\section{Logarithmic advance of the elastic tunnelling front}

Electrons that tunnel elastically from a semiconductor into oxide traps reach the near traps first and the deep ones later. With a capture time that grows exponentially with depth, the boundary between filled and empty traps moves by equal distances in equal factors of time. For a uniform trap density $N_t$ and a decay constant $\kappa$ of the electron wave function, each decade of time adds
\begin{equation}
\Delta n_{\rm dec}=\frac{N_t\ln 10}{2\kappa}
\label{eq:result}
\end{equation}
filled traps per unit area. This page derives the capture time, the shape of the front and the number of filled traps, and it bounds the difference between the full count and Eq.~\eqref{eq:result}.

\subsection{Premises and conventions}

The interface is at $x=0$ and the oxide occupies $0<x<d$. Depth $x$ is counted from the interface into the oxide, $\ln$ is the natural logarithm, and a decade is a factor of 10 in time. The premises are as follows.

\begin{enumerate}
\item The traps have a uniform volume density $N_t$. Each can take one electron, and all are empty at $t=0$.
\item Every trap level has the same energy $E$, which lies within a continuous band of semiconductor states. The oxide conduction-band edge lies at $E+\phi$ at every depth, with $\phi>0$, so the oxide field is zero.
\item The motion is treated in one dimension, normal to the interface. The electron has a constant effective mass $m$ in the oxide, and the part of its wave function that grows towards the far side of the oxide is set to zero.
\item A trap exchanges electrons with the semiconductor alone. The transfer is elastic and weak enough to be described by a rate from Fermi's golden rule.
\item From $t=0$ on, the semiconductor states at energy $E$ are full and stay full. The trapped charge changes neither $E$, $\phi$ nor this occupation.
\item The capture law derived for a trap inside the oxide is used down to $x=0$.
\end{enumerate}

\subsection{Step 1: decay of the wave function}

In the oxide the potential energy exceeds the electron energy by $\phi$. The Schr\"odinger equation for the envelope function $\psi$ is therefore
\begin{equation}
-\frac{\hbar^2}{2m}\frac{d^2\psi}{dx^2}=-\phi\,\psi .
\end{equation}
Its solutions are exponentials $e^{\pm\kappa x}$. Inserting either one gives $\hbar^2\kappa^2/(2m)=\phi$, and premise 3 removes the growing solution. Hence
\begin{equation}
\psi(x)=\psi(0)\,e^{-\kappa x},\qquad
\kappa=\frac{\sqrt{2m\phi}}{\hbar}.
\label{eq:kappa}
\end{equation}

\subsection{Step 2: capture time against depth}

Let a trap centred at $x$ have the orbital $\chi(x'-x)$ and the coupling potential $W(x'-x)$. Both functions have the same shape for every trap, and $W$ vanishes outside the oxide. The matrix element between the semiconductor state and the trap is
\begin{equation}
M(x)=\int \chi^*(x'-x)\,W(x'-x)\,\psi(x')\,dx' .
\end{equation}
With $s=x'-x$ and Eq.~\eqref{eq:kappa}, the depth comes out of the integral:
\begin{equation}
M(x)=e^{-\kappa x}M_0,\qquad
M_0=\psi(0)\int \chi^*(s)\,W(s)\,e^{-\kappa s}\,ds .
\end{equation}
The constant $M_0$ is the same for all traps. Let $g$ be the number of semiconductor states per unit energy at $E$ from which the trap can capture. The golden rule gives the capture rate of an empty trap:
\begin{equation}
\frac{1}{\tau(x)}=\frac{2\pi}{\hbar}\,g\,|M(x)|^2
=\frac{2\pi}{\hbar}\,g\,|M_0|^2\,e^{-2\kappa x}.
\end{equation}
The rate contains the square of the matrix element, which is the origin of the factor 2 in the exponent. Collecting the constants into $\tau_0=\hbar/(2\pi g|M_0|^2)$ yields
\begin{equation}
\tau(x)=\tau_0\,e^{2\kappa x}.
\label{eq:tau}
\end{equation}

\subsection{Step 3: occupation of one trap}

Let $p(x,t)$ be the probability that a trap at depth $x$ is filled. An empty trap captures at the rate $1/\tau(x)$. A filled trap cannot emit elastically, because the semiconductor states at $E$ are full and the Pauli principle blocks the transition. Thus
\begin{equation}
\frac{\partial p}{\partial t}=\frac{1-p}{\tau(x)},\qquad p(x,0)=0,
\end{equation}
with the solution
\begin{equation}
p(x,t)=1-\exp\!\left[-\frac{t}{\tau(x)}\right].
\label{eq:p}
\end{equation}

\subsection{Step 4: position and shape of the front}

Define the front $x_f(t)$ as the depth whose capture time equals the elapsed time, $\tau(x_f)=t$. Equation~\eqref{eq:tau} gives, for $t\ge\tau_0$,
\begin{equation}
x_f(t)=\frac{1}{2\kappa}\ln\frac{t}{\tau_0}.
\label{eq:front}
\end{equation}
When $t$ grows by a factor of 10, the logarithm grows by $\ln 10$, so the front advances by $\ln 10/(2\kappa)$.

The same definition lets $\tau_0$ be eliminated from the occupation. Since $t/\tau(x)=\tau(x_f)/\tau(x)=e^{-2\kappa(x-x_f)}$, Eq.~\eqref{eq:p} becomes
\begin{equation}
p(x,t)=1-\exp\!\left[-e^{-2\kappa(x-x_f(t))}\right].
\label{eq:shape}
\end{equation}
Time enters through $x_f$ alone, so the profile moves without changing its shape. At $x=x_f$ the occupation is $1-1/e$, and it decreases with depth.

The front has a finite width. Solving Eq.~\eqref{eq:shape} for the depth gives $2\kappa(x-x_f)=-\ln[-\ln(1-p)]$. The distance between the depths with $p=9/10$ and $p=1/10$ is therefore
\begin{equation}
w=\frac{1}{2\kappa}\ln\frac{\ln 10}{\ln(10/9)} .
\label{eq:width}
\end{equation}
The logarithm in Eq.~\eqref{eq:width} equals 3.08, while $\ln 10$ equals 2.30. The transition region is thus wider than the advance in one decade. The total number of filled traps is therefore calculated by integrating over the profile.

\subsection{Step 5: number of filled traps}

The expected number of filled traps per unit area is
\begin{equation}
n(t)=N_t\int_0^d\left[1-\exp\!\left(-\frac{t}{\tau_0}e^{-2\kappa x}\right)\right]dx .
\end{equation}
Substitute $u=(t/\tau_0)e^{-2\kappa x}$, for which $dx=-du/(2\kappa u)$. The limits become $z=t/\tau_0$ at the interface and $z_d=t/\tau(d)$ at the far side. Reversing them absorbs the minus sign:
\begin{equation}
n(t)=\frac{N_t}{2\kappa}\left[L(z)-L(z_d)\right],\qquad
L(z)=\int_0^z\frac{1-e^{-u}}{u}\,du .
\label{eq:count}
\end{equation}

To expose the logarithm in $L$, split the integral at $u=1$ and write the part above 1 as two terms:
\begin{equation}
L(z)=\int_0^1\frac{1-e^{-u}}{u}\,du+\ln z-\int_1^z\frac{e^{-u}}{u}\,du .
\end{equation}
With the exponential integral $E_1(z)=\int_z^\infty (e^{-u}/u)\,du$, the last integral is $E_1(1)-E_1(z)$. This gives
\begin{equation}
L(z)=\ln z+C+E_1(z),\qquad
C=\int_0^1\frac{1-e^{-u}}{u}\,du-\int_1^\infty\frac{e^{-u}}{u}\,du .
\end{equation}
Integrate both parts of $C$ by parts, with $1/u$ as the derivative of $\ln u$. The boundary terms vanish, because $\ln 1=0$, because $(1-e^{-u})\ln u\to0$ for $u\to0$, and because $e^{-u}\ln u\to0$ for $u\to\infty$. The remaining integrals combine to
\begin{equation}
C=-\int_0^\infty e^{-u}\ln u\,du=-\Gamma'(1)=\gamma ,
\end{equation}
where $\gamma$ is Euler's constant, equal to 0.5772. Hence
\begin{equation}
n(t)=\frac{N_t}{2\kappa}\left[\ln\frac{t}{\tau_0}+\gamma+E_1(z)-L(z_d)\right].
\label{eq:full}
\end{equation}

\subsection{Step 6: the increment per decade}

Write Eq.~\eqref{eq:full} at $10t$ and subtract its value at $t$. The constant $\gamma$ cancels, and
\begin{equation}
n(10t)-n(t)=\frac{N_t}{2\kappa}\left(\ln 10-\delta\right),
\end{equation}
\begin{equation}
\delta=\left[E_1(z)-E_1(10z)\right]+\left[L(10z_d)-L(z_d)\right].
\end{equation}
Both brackets are positive, because $E_1$ decreases and $L$ increases with its argument. Each also has a simple upper bound:
\begin{itemize}
\item In $E_1(z)$ the factor $1/u$ is at most $1/z$, so the first bracket is smaller than $e^{-z}/z$.
\item For $u>0$ the integrand $(1-e^{-u})/u$ is smaller than 1, so the second bracket is smaller than the length of its interval, $9z_d$.
\end{itemize}
Together these give
\begin{equation}
0<\delta<\frac{e^{-z}}{z}+9z_d,\qquad
z=\frac{t}{\tau_0},\quad z_d=\frac{t}{\tau(d)} .
\label{eq:bound}
\end{equation}
When $t\gg\tau_0$ and $t\ll\tau(d)$, both terms on the right tend to zero and the increment tends to Eq.~\eqref{eq:result} from below. The two conditions mean that the front has left the interface and is still far from the other side of the oxide.

\subsection{Relation to a sharp front}

A sharp front at $x_f$ would contain $N_tx_f$ filled traps per unit area. In the time window just stated, Eq.~\eqref{eq:full} gives instead
\begin{equation}
n(t)\simeq N_t\left[x_f(t)+\frac{\gamma}{2\kappa}\right].
\label{eq:sharp}
\end{equation}
The filled traps beyond $x_f$ outnumber the empty traps before it by $\gamma N_t/(2\kappa)$. This excess does not depend on time, since the profile keeps its shape. The sharp picture therefore misses a constant in the total and yields the correct increment per decade.

\subsection{Consequences}

\textbf{Filling rate.} Differentiating Eq.~\eqref{eq:count} with respect to time gives
\begin{equation}
\frac{dn}{dt}=\frac{N_t}{2\kappa}\,\frac{e^{-z_d}-e^{-z}}{t}.
\end{equation}
In the logarithmic window the numerator tends to 1, and the filling rate falls as $1/t$. For $t\to0$ the rate tends to the constant $(N_t/2\kappa)[1/\tau_0-1/\tau(d)]$, so filling starts linearly in time.

\textbf{Role of $\tau_0$.} The time constant $\tau_0$ sets where the front stands at a given time, but it is absent from Eq.~\eqref{eq:result}. A tenfold larger $\tau_0$ puts the front back by $\ln 10/(2\kappa)$, the distance covered in one decade.

\textbf{Role of barrier and mass.} By Eq.~\eqref{eq:kappa}, the increment is proportional to $N_t/\sqrt{m\phi}$. Making $m\phi$ four times larger halves the number of traps added per decade. A measured increment by itself fixes the ratio $N_t/\kappa$; a value of $\kappa$ is needed to extract $N_t$.

\subsection{Numerical illustration: electrons entering SiO$_2$ from 4H-SiC}

Take a barrier $\phi=$ 2.7 eV and an oxide thickness $d=$ 40 nm. The model further uses an assumed oxide effective mass of 0.4 free-electron masses, an assumed $\tau_0=$ 10⁻¹² s and an assumed trap density $N_t=$ 10¹⁸ cm$^{-3}$. The results below are those of this model.

Equation~\eqref{eq:kappa} gives $\kappa=$ 5.32 nm$^{-1}$. The front then advances by $\ln 10/(2\kappa)=$ 0.216 nm per decade, and its width from Eq.~\eqref{eq:width} is 0.290 nm.

The occupation profile moves deeper into the oxide by the same distance in each decade and keeps its shape. The curves show $p(x,t)$ from Eq.~\eqref{eq:p} at four times, each ten times the one before, starting at 1 s, with $\phi$, $m$ and $\tau_0$ held at the values above. Each curve crosses the marked level $1-1/e$ at its front position $x_f$.

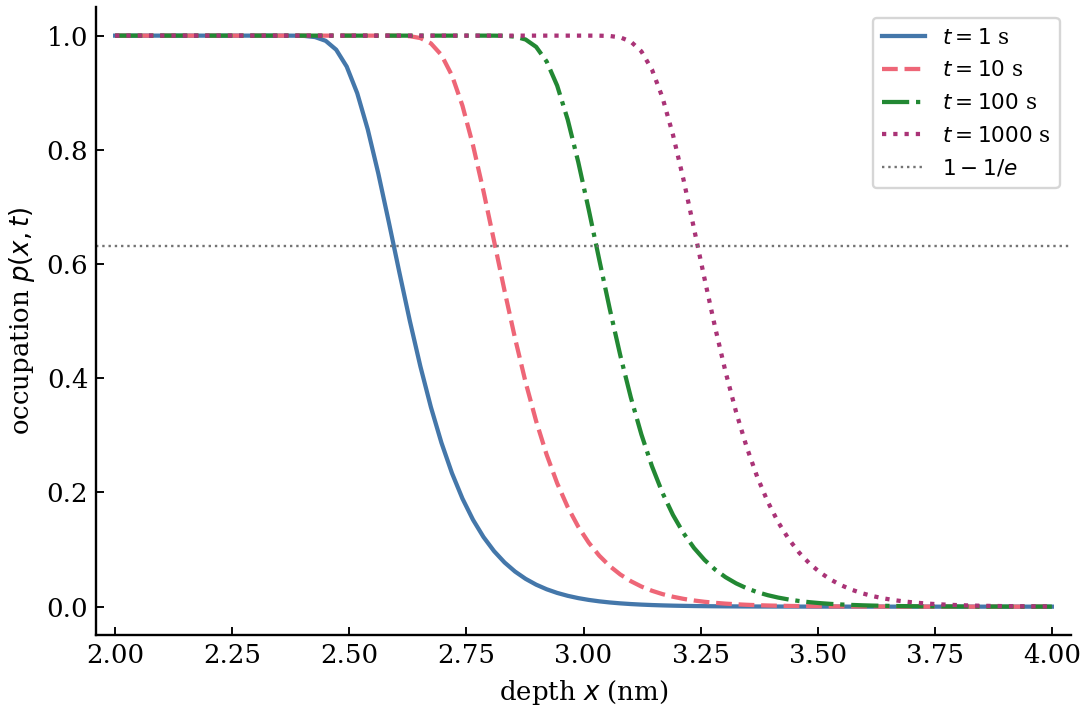

At $t=$ 1 s the front stands at $x_f=$ 2.59 nm, and Eq.~\eqref{eq:sharp} gives $n=$ 2.65 × 10¹¹ cm$^{-2}$. For the decade that starts at this time, the bound in Eq.~\eqref{eq:bound} is below 10⁻⁶, so Eq.~\eqref{eq:result} applies:
\begin{equation}
\Delta n_{\rm dec}=N_t\,\frac{\ln 10}{2\kappa}.
\end{equation}
Its value is 2.16 × 10¹⁰ cm$^{-2}$ of newly filled traps between 1 s and 10 s.